# Memory window with charge trapped at the ferroelectric–interlayer interface

A ferroelectric field-effect transistor (FeFET) stores its state in the polarisation of the gate stack. A write pulse can also leave charge at the interface between the ferroelectric and the interlayer. For remaining polarisation $\pm P$ and trapped sheet charge $\mp s$, the separation of the two thresholds is

$$
MW=\frac{2(P-s)\,t_F}{\varepsilon_0\varepsilon_F}.
$$

Here $t_F$ is the ferroelectric thickness and $\varepsilon_F$ its relative background permittivity. The derivation below fixes the sign of each term and shows why the hysteresis changes sense at $s=P$.

## Premises and conventions

The stack is gate metal, ferroelectric, interlayer and semiconductor, in this order along $x$. The positive $x$ direction points from the gate to the semiconductor. Fields, displacements and polarisations are positive along $+x$.

1. All quantities depend on $x$ alone. The semiconductor bulk is grounded and field-free.
2. In the ferroelectric, $D_F=\varepsilon_0\varepsilon_F E_F+P_F$. The linear response is contained in $\varepsilon_F$, and $P_F$ is the switchable part. It is uniform through the film.
3. The interlayer has thickness $t_I$ and relative permittivity $\varepsilon_I$, with $D_I=\varepsilon_0\varepsilon_I E_I$. It holds no volume charge, and neither does the ferroelectric.
4. A trapped charge $\sigma$ per unit area sits at the ferroelectric–interlayer interface.
5. The semiconductor holds a total charge $Q$ per unit area. Its surface potential relative to the bulk is $\psi(Q)$, a strictly decreasing function with $\psi(0)=0$. This function is the same in both memory states.
6. During a read, $P_F$ and $\sigma$ keep the values they have immediately after the write. No charge detraps.

The threshold is defined here as the gate voltage at which $Q=0$. This is a flat-band criterion. A later section shows that a threshold defined at another fixed $Q$ gives the same separation.

The two states are:

| Write pulse on the gate | $P_F$ | $\sigma$ |
|---|---|---|
| positive | $+P$ | $-s$ |
| negative | $-P$ | $+s$ |

Both $P$ and $s$ are positive magnitudes. The value $P$ is the polarisation present at the threshold condition, so any loss of polarisation between the write and that condition is already included in it.

## Fields in the two layers

Gauss's law is applied first to the semiconductor. The displacement entering it from the interlayer is $D_I$, and the displacement deep in the bulk is zero. The difference equals the enclosed charge:

$$
0-D_I=Q
\quad\Rightarrow\quad
E_I=-\frac{Q}{\varepsilon_0\varepsilon_I}.
$$

At the ferroelectric–interlayer interface, the displacement jumps by the trapped charge:

$$
D_I-D_F=\sigma .
$$

Inserting $D_I=-Q$ gives $D_F=-(Q+\sigma)$. The constitutive relation of the ferroelectric then yields

$$
\varepsilon_0\varepsilon_F E_F+P_F=-(Q+\sigma)
\quad\Rightarrow\quad
E_F=-\frac{P_F+\sigma+Q}{\varepsilon_0\varepsilon_F}.
$$

Polarisation and trapped charge enter as the sum $P_F+\sigma$. The reason is that the lower face of the ferroelectric carries the bound sheet charge $+P_F$, in the same plane as $\sigma$. Trapped charge of the opposite sign therefore compensates the polarisation.

## Gate voltage

Let $V_0$ be the gate voltage that gives flat bands when $P_F=\sigma=Q=0$. It contains the work-function difference between gate and semiconductor. A field along $+x$ means that the potential falls from the gate towards the semiconductor, so each layer contributes its field times its thickness:

$$
V_G=V_0+\psi(Q)+E_I t_I+E_F t_F .
$$

With the two fields inserted,

$$
V_G=V_0+\psi(Q)
-\frac{Q\,t_I}{\varepsilon_0\varepsilon_I}
-\frac{(P_F+\sigma+Q)\,t_F}{\varepsilon_0\varepsilon_F}.
$$

## Threshold of one state

At $Q=0$ the surface potential vanishes and so does the interlayer field. What remains is

$$
V_{th}(P_F,\sigma)=V_0-\frac{(P_F+\sigma)\,t_F}{\varepsilon_0\varepsilon_F}.
$$

The interlayer thickness and permittivity have dropped out, because at the threshold there is no voltage across the interlayer. At given $P_F$ and $\sigma$, the threshold shift is set by the ferroelectric layer.

## Separation of the two thresholds

After the positive write, $P_F+\sigma=P-s$. After the negative write, $P_F+\sigma=-(P-s)$. The thresholds are

$$
V_{th}^{+}=V_0-\frac{(P-s)\,t_F}{\varepsilon_0\varepsilon_F},
\qquad
V_{th}^{-}=V_0+\frac{(P-s)\,t_F}{\varepsilon_0\varepsilon_F}.
$$

The superscript names the sign of the write pulse. The memory window is defined with its sign as $MW=V_{th}^{-}-V_{th}^{+}$. Subtraction gives

$$
\boxed{MW=\frac{2(P-s)\,t_F}{\varepsilon_0\varepsilon_F}}
$$

There are three cases:

- For $s<P$, $MW>0$. The positive write leaves the lower threshold, as the polarisation alone would.
- For $s=P$, $MW=0$. The polarisation states are still opposite, but their thresholds coincide.
- For $s>P$, $MW<0$. The positive write leaves the higher threshold, as the trapped charge alone would.

## What the sign means for a read

Subtracting $V_{th}$ from the gate voltage of the same state removes $P_F$ and $\sigma$:

$$
V_G-V_{th}=\psi(Q)-Q\left(\frac{t_I}{\varepsilon_0\varepsilon_I}+\frac{t_F}{\varepsilon_0\varepsilon_F}\right).
$$

The right-hand side is strictly decreasing in $Q$ and vanishes at $Q=0$. Hence $Q<0$ when $V_G>V_{th}$, and $Q>0$ when $V_G<V_{th}$.

Now take a read voltage between the two thresholds. For $s<P$, the semiconductor charge is negative after a positive write and positive after a negative write. For $s>P$, the two signs are exchanged. This exchange is the change in the sense of the hysteresis.

At $s=P$ both states obey the same relation between $V_G$ and $Q$. A read of the semiconductor charge then cannot distinguish them at any gate voltage for which premise 6 holds.

## A threshold at nonzero charge

Suppose the threshold is defined at some other charge $Q_r$, the same for both states. The terms $\psi(Q_r)$, $Q_r t_I/(\varepsilon_0\varepsilon_I)$ and $Q_r t_F/(\varepsilon_0\varepsilon_F)$ then appear in both gate voltages and cancel in the difference. With $P$ and $s$ taken at that condition, the boxed result is unchanged. The individual thresholds do move, by the sum of those terms with their signs.

## Field acting on the polarisation

At $Q=0$, the field component along the polarisation of the state is the same for both writes:

$$
E_{\parallel}=-\frac{P-s}{\varepsilon_0\varepsilon_F}=-\frac{MW}{2t_F}.
$$

For $s<P$ it is negative and opposes the polarisation. For $s>P$ it is positive and supports it.

This links the window to the coercive field $E_c$ under one further premise: a state survives at its threshold only if the opposing field is smaller than $E_c$. Then $-E_{\parallel}<E_c$, and therefore

$$
MW<2E_c t_F .
$$

In terms of charge, the condition reads $P-s<\varepsilon_0\varepsilon_F E_c$. It limits the uncompensated part of the polarisation, not $P$ itself. It sets no lower bound on a negative window, because the field then points along the polarisation.

## Effect of detrapping between write and read

If $P$ and $s$ change by small amounts $dP$ and $ds$ in both states, the window changes by

$$
dMW=\frac{2t_F}{\varepsilon_0\varepsilon_F}\,(dP-ds).
$$

Detrapping means $ds<0$. At constant $P$ it raises $MW$. A window that is negative immediately after the write reaches zero once each state has released the charge $s-P$, and it becomes positive if more is released. The read delay can thus decide the sense of the hysteresis.

## Numerical illustration: read immediately after write

Consider a model FeFET with a ferroelectric thickness of 10 nm. The assumed parameters are a background permittivity $\varepsilon_F$ = 30, a remaining polarisation $P$ = 0.20 C/m², a trapped charge $s$ = 0.22 C/m² and a reference voltage $V_0$ = 0.3 V. The trapped charge corresponds to 1.37 × 10¹⁴ elementary charges per cm². The device is read before any of it detraps.

The uncompensated charge is $P-s$ = −0.0200 C/m². The field along the polarisation at threshold is

$E_{\parallel}$ = 0.0753 V/nm,

and its positive sign shows that it supports the stored polarisation. The thresholds and the window are:

| Quantity | Value (V) |
|---|---|
| $V_{th}^{+}$, after the positive write | 1.05 |
| $V_{th}^{-}$, after the negative write | −0.453 |
| $MW=V_{th}^{-}-V_{th}^{+}$ | −1.51 |

The window is negative, so the immediate read shows the sense of hysteresis set by the trapped charge. A read at $V_G=V_0$ lies between the thresholds. It finds positive semiconductor charge after the positive write and negative charge after the negative write.

At constant $P$, the window closes when a fraction 0.0909 of the trapped charge has left in each state. Further detrapping makes $MW$ positive and restores the sense set by the polarisation.

Detrapping at constant $P$ carries the two thresholds through each other, as shown by plotting them against the trapped charge $s$ still present in each state, with $P$ = 0.20 C/m², $t_F$ = 10 nm, $\varepsilon_F$ = 30 and $V_0$ = 0.3 V held fixed. The immediate read is at the right edge, where $V_{th}^{+}$ is the higher threshold. Towards the left the lines meet at $V_0$ when $s=P$, and beyond that point $V_{th}^{-}$ is the higher one.

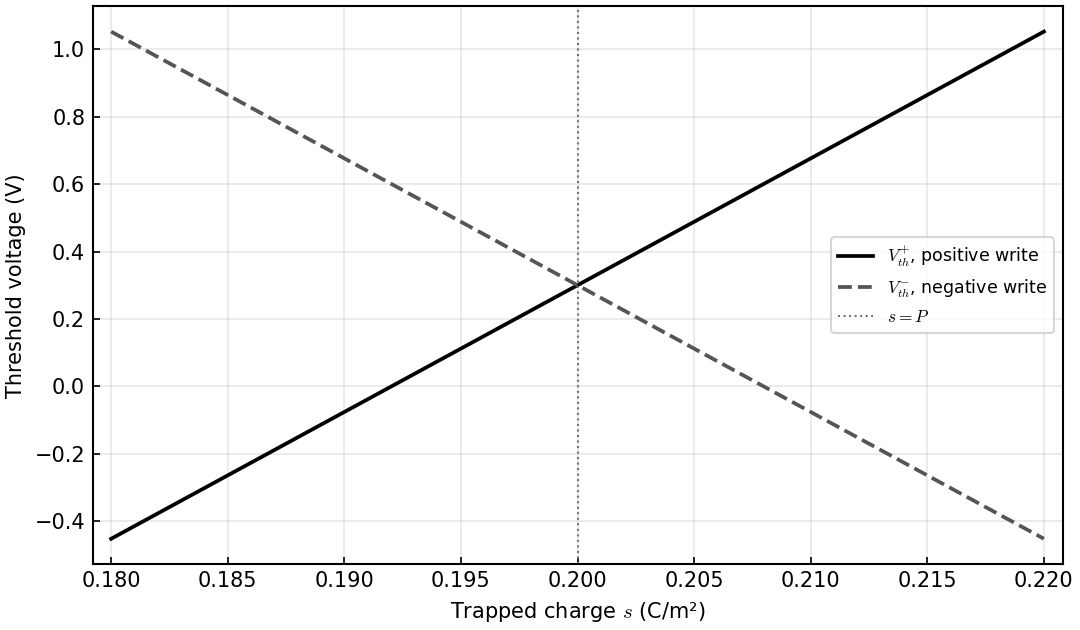

